# Capacitive plasma density against power: from linear to square root

In a symmetric capacitive discharge whose density follows the sheath voltage, the absorbed power has one part proportional to the density and one proportional to its square. I derive both parts here, starting from the sheath motion and the electron heating, and then invert the sum to get density as a function of power.

## Premises and conventions

I write $e>0$ for the elementary charge, $m$ for the electron mass and $M$ for the ion mass. The electron temperature $T_e$ and all energies per particle $\mathcal E$ are in volts, so that $e\mathcal E$ is an energy. Angle brackets denote an average over one rf period. My premises are these.

1. Two equal plane electrodes of area $A$ face each other. The problem is one-dimensional, and losses to side walls are left out.
2. The ions are singly charged and have the uniform, steady density $n$ in Poisson's equation, in the bulk and in both sheaths. Their thinning by acceleration is left out.
3. Each sheath is an electron-free slab with a sharp edge. The electron density is $n$ on the plasma side and zero on the electrode side. The bulk field is neglected beside the sheath field.
4. The rf current is sinusoidal. In the bulk it is electron conduction current. In the sheaths it is displacement current, and the particle currents are left out of the rf current balance.
5. Ions enter each sheath at the Bohm speed $u_B=\sqrt{eT_e/M}$, so the ion flux to each electrode is $nu_B$. The drop in density that accompanies this acceleration, and ion friction in the bulk, are left out.
6. The mean particle current to each electrode is zero. Electrons reach an electrode during a brief contact at sheath collapse, when the sheath drop is zero. They cross with the energy distribution of a one-way Maxwellian flux, in the number that balances the ions.
7. Electrons are heated by collisions in the bulk, with a constant momentum-transfer frequency $\nu$.
8. Gas density and electrode gap are fixed. The energy $\mathcal E_c$ spent in electron collisions per electron-ion pair created depends on $T_e$ alone.

The voltage $V_1$ is the rf amplitude across the two sheaths taken together. The voltage across the bulk is not part of it.

## Step 1: motion of the sheath edges

Let electrode $a$ be at $x=0$, with its sheath edge at $x=s_a(t)$. Poisson's equation in the slab is $dE/dx=en/\varepsilon_0$. With $E=0$ at the edge, I get

$$E(x,t)=-\frac{en}{\varepsilon_0}\,[s_a(t)-x],\qquad 0<x<s_a .$$

The displacement current density at the electrode is $\varepsilon_0\,\partial E/\partial t=-en\,ds_a/dt$. I set it equal to the rf current density $J=J_1\cos\omega t$ and integrate:

$$s_a=\bar s-s_0\sin\omega t,\qquad s_0=\frac{J_1}{en\omega}.$$

At electrode $b$ the field has the opposite sign, so the same current gives $s_b=\bar s+s_0\sin\omega t$. By symmetry the two sheaths have the same mean width $\bar s$.

The mean particle current fixes $\bar s$. If $\bar s$ were larger than $s_0$, the sheath would never close, no electrons would reach the electrode, and the ion current would have no partner. A width cannot be negative, which excludes $\bar s<s_0$. Hence $\bar s=s_0$, and

$$s_a=s_0(1-\sin\omega t),\qquad s_b=s_0(1+\sin\omega t).$$

The sum $s_a+s_b=2s_0$ does not depend on time. The quasineutral slab between the edges therefore moves back and forth with a constant length $d$, and the electrode gap is $d+2s_0$.

## Step 2: the mean drop is three eighths of the rf amplitude

The plasma potential relative to electrode $a$ follows by integrating the field:

$$V_a=-\int_0^{s_a}E\,dx=\frac{en s_a^2}{2\varepsilon_0}
=\frac{en s_0^2}{2\varepsilon_0}(1-\sin\omega t)^2 .$$

Likewise $V_b=(ens_0^2/2\varepsilon_0)(1+\sin\omega t)^2$. The sheath contribution to the potential of $a$ relative to $b$ is

$$V_b-V_a=\frac{ens_0^2}{2\varepsilon_0}\,4\sin\omega t
=\frac{2ens_0^2}{\varepsilon_0}\sin\omega t .$$

The squared sines cancel in this difference. The pair thus has a sinusoidal voltage, although each sheath alone does not. Its amplitude is

$$V_1=\frac{2ens_0^2}{\varepsilon_0},\qquad\text{so}\qquad ns_0^2=\frac{\varepsilon_0V_1}{2e}. \tag{1}$$

For the mean drop I use $\langle(1-\sin\omega t)^2\rangle=1+\tfrac12=\tfrac32$:

$$\bar V=\frac32\,\frac{ens_0^2}{2\varepsilon_0}=\frac{3ens_0^2}{4\varepsilon_0}=\frac38V_1. \tag{2}$$

## Step 3: power taken up by the electrons

The electron drift velocity $u$ in the bulk obeys $m\,du/dt=-eE-m\nu u$, and the current density is $J=-enu$. Eliminating $u$ gives

$$E=\frac{m}{e^2n}\left(\frac{dJ}{dt}+\nu J\right).$$

The average $\langle J\,dJ/dt\rangle$ is zero, because $J\,dJ/dt$ is the derivative of the periodic function $J^2/2$. What remains is the collisional part, $\langle JE\rangle=m\nu J_1^2/(2e^2n)$. No assumption about the ratio $\nu/\omega$ enters here.

Over the length $d$, and with $J_1=en\omega s_0$, the electron heating per unit area is

$$S_e=\frac{m\nu d}{2e^2n}(en\omega s_0)^2=\frac12m\nu d\,\omega^2\,ns_0^2 .$$

Equation (1) replaces $ns_0^2$ and removes the density:

$$S_e=\frac{m\nu d\,\omega^2\varepsilon_0}{4e}\,V_1. \tag{3}$$

At a fixed sheath voltage, a denser plasma carries more current but has proportionately less resistance and narrower sheaths. These dependences combine to leave heating that is linear in $V_1$.

## Step 4: energy that the electrons must supply

In steady state, each pair created in the volume is lost as one ion and one electron at an electrode. The electrons pay for three items.

**Collisions.** Creating the pair costs $\mathcal E_c$, which includes ionization, excitation and elastic losses.

**Escaping electrons.** In a one-way Maxwellian flux, faster electrons are weighted by their normal velocity. With $v$ in units of $\sqrt{eT_e/m}$, the mean energy of the normal motion is

$$T_e\,\frac{\int_0^\infty \tfrac12v^3e^{-v^2/2}\,dv}{\int_0^\infty ve^{-v^2/2}\,dv}=T_e .$$

The two transverse directions add $T_e/2$ each, which brings the total to $2T_e$ per escaping electron.

**Ion entrance energy.** An ion at the Bohm speed has the kinetic energy $Mu_B^2/2=eT_e/2$. It gains this in the plasma field that electron pressure maintains, so the electrons supply it.

I collect these items in one energy,

$$\mathcal E_0=\mathcal E_c+2T_e+\tfrac12T_e=\mathcal E_c+\tfrac52T_e. \tag{4}$$

Two electrodes each receive the pair flux $nu_B$, so the electron energy balance is

$$S_e=2enu_B\mathcal E_0. \tag{5}$$

## Step 5: density proportional to voltage

Equations (3) and (5) give

$$n=gV_1,\qquad g=\frac{m\nu\,\omega^2\varepsilon_0d}{8e^2u_B\mathcal E_0}. \tag{6}$$

For this to be a proportionality, $g$ must stay constant as the voltage is swept. I check its ingredients in turn.

Substituting $n=gV_1$ into equation (1) gives

$$s_0=\sqrt{\frac{\varepsilon_0}{2eg}} .$$

A constant $g$ therefore implies a constant sheath width, and at a fixed gap also a constant $d$. The particle balance, with ionization rate coefficient $K_{iz}(T_e)$ and gas density $n_g$, is

$$K_{iz}(T_e)\,n_g\,n\,Ad=2Anu_B(T_e).$$

The plasma density cancels. At fixed $n_gd$ the equation for $T_e$ contains neither $n$ nor $V_1$, so a solution $T_e$ can be kept through the sweep. Then $u_B$, $\mathcal E_c$ and $\mathcal E_0$ are constant too, and a constant $g$ is consistent with every balance used.

An additional heating term of the form $Cn\omega^2s_0^2$, with constant $C$, would also be proportional to $V_1$ by equation (1). It would raise $g$ and leave the proportionality intact.

## Step 6: power taken up by the ions in the sheaths

In the electron-free slab at electrode $a$, the particle current is the ion current density $-enu_B$, directed toward the electrode. The field does work on it at the rate per unit area

$$\int_0^{s_a}(-enu_B)E\,dx=enu_BV_a(t).$$

Because the ion flux is steady, the average is $enu_B\bar V$. The electrons cross at zero sheath drop and exchange no energy with the sheath field. The field energy stored in the slab is periodic, so it contributes no mean power. The two sheaths together take up

$$S_i=2enu_B\bar V=2enu_B\,\frac{3V_1}{8}. \tag{7}$$

## Step 7: total power

The total absorbed power is $P=A(S_e+S_i)$. I insert equations (5) and (7) and replace $V_1$ by $n/g$:

$$\boxed{P=2eAu_Bn\left[\mathcal E_c+\frac52T_e+\frac{3n}{8g}\right]} \tag{8}$$

The first two terms in the bracket are the fixed price of a pair. The third is the energy given to its ion by the sheath, and this price rises with density because the voltage does.

To see the two regimes together, I define the voltage at which the sheath energy equals the fixed price, and the matching density and power scale:

$$V_c=\frac83\mathcal E_0,\qquad n_c=gV_c,\qquad P_0=2eAu_Bn_c\mathcal E_0=\frac{16}{3}eAu_Bg\mathcal E_0^2 .$$

With $x=n/n_c=V_1/V_c$, equation (8) becomes

$$\frac{P}{P_0}=x+x^2. \tag{9}$$

The positive root of this quadratic is $x=\tfrac12\left(\sqrt{1+4P/P_0}-1\right)$. In the original quantities,

$$\boxed{n=\frac{4g\mathcal E_0}{3}\left[\sqrt{1+\frac{3P}{4eAu_Bg\mathcal E_0^2}}-1\right]} \tag{10}$$

## Step 8: the two scaling laws and the passage between them

For $x\ll1$ the linear term in equation (9) dominates:

$$n\simeq n_{\rm lin}=\frac{P}{2eAu_B\mathcal E_0}\propto P. \tag{11}$$

For $x\gg1$ the quadratic term dominates:

$$n\simeq n_{\rm sq}=\sqrt{\frac{4gP}{3eAu_B}}\propto P^{1/2}. \tag{12}$$

The coefficient $g$ is absent from the linear law. There the density is set by the price of a pair, whatever voltage is needed to deliver the power. In the square-root law the fixed price $\mathcal E_0$ no longer appears explicitly, and its influence enters through $g$.

Equation (9) also gives the errors of the two laws at a given power:

$$\frac{n_{\rm lin}}{n}=1+x,\qquad \frac{n_{\rm sq}}{n}=\sqrt{1+\frac1x}. \tag{13}$$

Both ratios exceed one, so each law taken alone overestimates the density.

Between the limits I use the local exponent $\alpha=d\ln n/d\ln P$. From $\ln(P/P_0)=\ln x+\ln(1+x)$,

$$\frac1\alpha=1+\frac{x}{1+x},\qquad\text{so}\qquad \alpha=\frac{1+x}{1+2x}. \tag{14}$$

Its derivative is $d\alpha/dx=-1/(1+2x)^2$. The exponent thus falls steadily from 1 to $1/2$, and equals $2/3$ at $V_1=V_c$. The fraction of the power that goes to ion acceleration in the sheaths is $\phi=x/(1+x)$, which turns equation (14) into $\alpha=1/(1+\phi)$. The power split alone determines the local scaling.

The sharp-edge premise puts a lower end on the linear range. With the Debye length $\lambda_D=\sqrt{\varepsilon_0T_e/(en)}$, equation (1) gives

$$\frac{\lambda_D}{s_0}=\sqrt{\frac{2T_e}{V_1}} .$$

A sharp edge requires this ratio to be small. The linear law within these premises therefore belongs to the window $2T_e\ll V_1\ll 8\mathcal E_0/3$, and the formal limit $V_1\to0$ lies outside it.

## Illustration: an argon reactor at 60 MHz

I sweep the sheath-pair amplitude $V_1$ from 20 V to 300 V in a model argon reactor with ion mass 40 amu. The assumed parameters are an electrode area of 1000 cm², a quasineutral length $d$ of 3 cm, a collision frequency $\nu$ of 10⁸ s$^{-1}$, an electron temperature of 3 V and a collisional cost $\mathcal E_c$ of 50 V. The numbers below are results of this model.

The Bohm speed is 2690 m/s and the fixed price of a pair is $\mathcal E_0=$ 57.5 V. Equation (6) gives $g=$ 1.08 × 10⁸ cm$^{-3}$ V$^{-1}$. The oscillation amplitude $s_0$ is 0.505 mm at every voltage, so the electrode gap is 3.10 cm.

The crossover voltage is $V_c=$ 153 V, which lies inside the sweep. The power scale $P_0$ is 82.3 W. Equations (6), (8) and (14) then give:

| $V_1$ (V) | $n$ (cm$^{-3}$) | $P$ (W) | ion share $\phi$ | exponent $\alpha$ |
|---|---|---|---|---|
| 20 | 2.17 × 10⁹ | 12.1 | 0.115 | 0.897 |
| 60 | 6.50 × 10⁹ | 44.8 | 0.281 | 0.780 |
| 150 | 1.62 × 10¹⁰ | 159 | 0.495 | 0.669 |
| 300 | 3.25 × 10¹⁰ | 476 | 0.662 | 0.602 |

Over the whole sweep the density rises by a factor of 15 and the power by a factor of 39.2. A single power law drawn through the two end points would have the exponent 0.738, which hides the change of slope along the way.

Equation (13) shows how far each end is from its limiting law. At 20 V the linear law gives 1.13 times the model density. At 300 V the square-root law gives 1.23 times the model density. The upper end is thus on its way to the square-root regime, with a local exponent still above $1/2$.

The density bends gradually away from the linear law toward the square-root law as the power rises, and it stays below both, even where they cross at $P=P_0$. The curves show equations (10), (11) and (12) on logarithmic axes for the argon reactor, with the frequency held at 60 MHz, $A$ at 1000 cm², $d$ at 3 cm, $\nu$ at 10⁸ s$^{-1}$, $T_e$ at 3 V and $\mathcal E_c$ at 50 V.

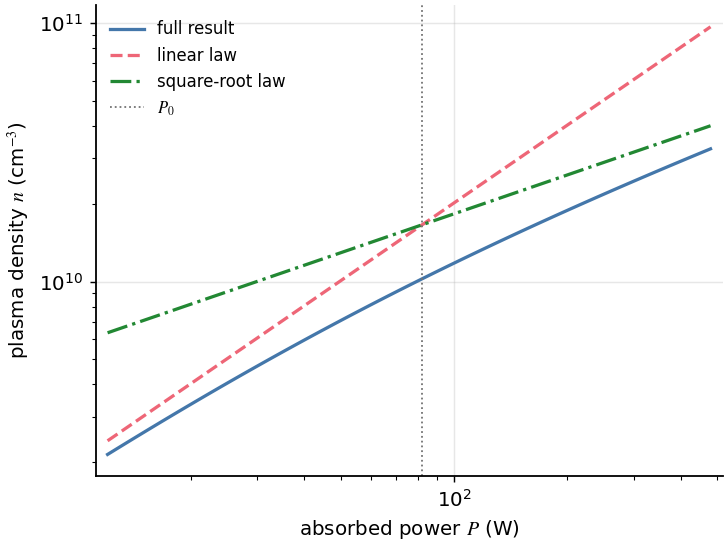

Equation (10) works in the other direction. For a set power of 200 W it gives a density of 1.89 × 10¹⁰ cm$^{-3}$, reached at $V_1=$ 174 V.

I also compare the neglected quantities with those kept. The ion current is a fraction $u_B/(\omega s_0)=$ 0.0141 of the rf current amplitude. The ratio of bulk to sheath field amplitude, $\omega\sqrt{\omega^2+\nu^2}\,\varepsilon_0m/(e^2n)$, is largest at the lowest density, where it is 0.0213. The ratio $\lambda_D/s_0$ falls from 0.548 at the low end to 0.141 at the high end, so the sharp-edge premise is weakest in the first row of the table.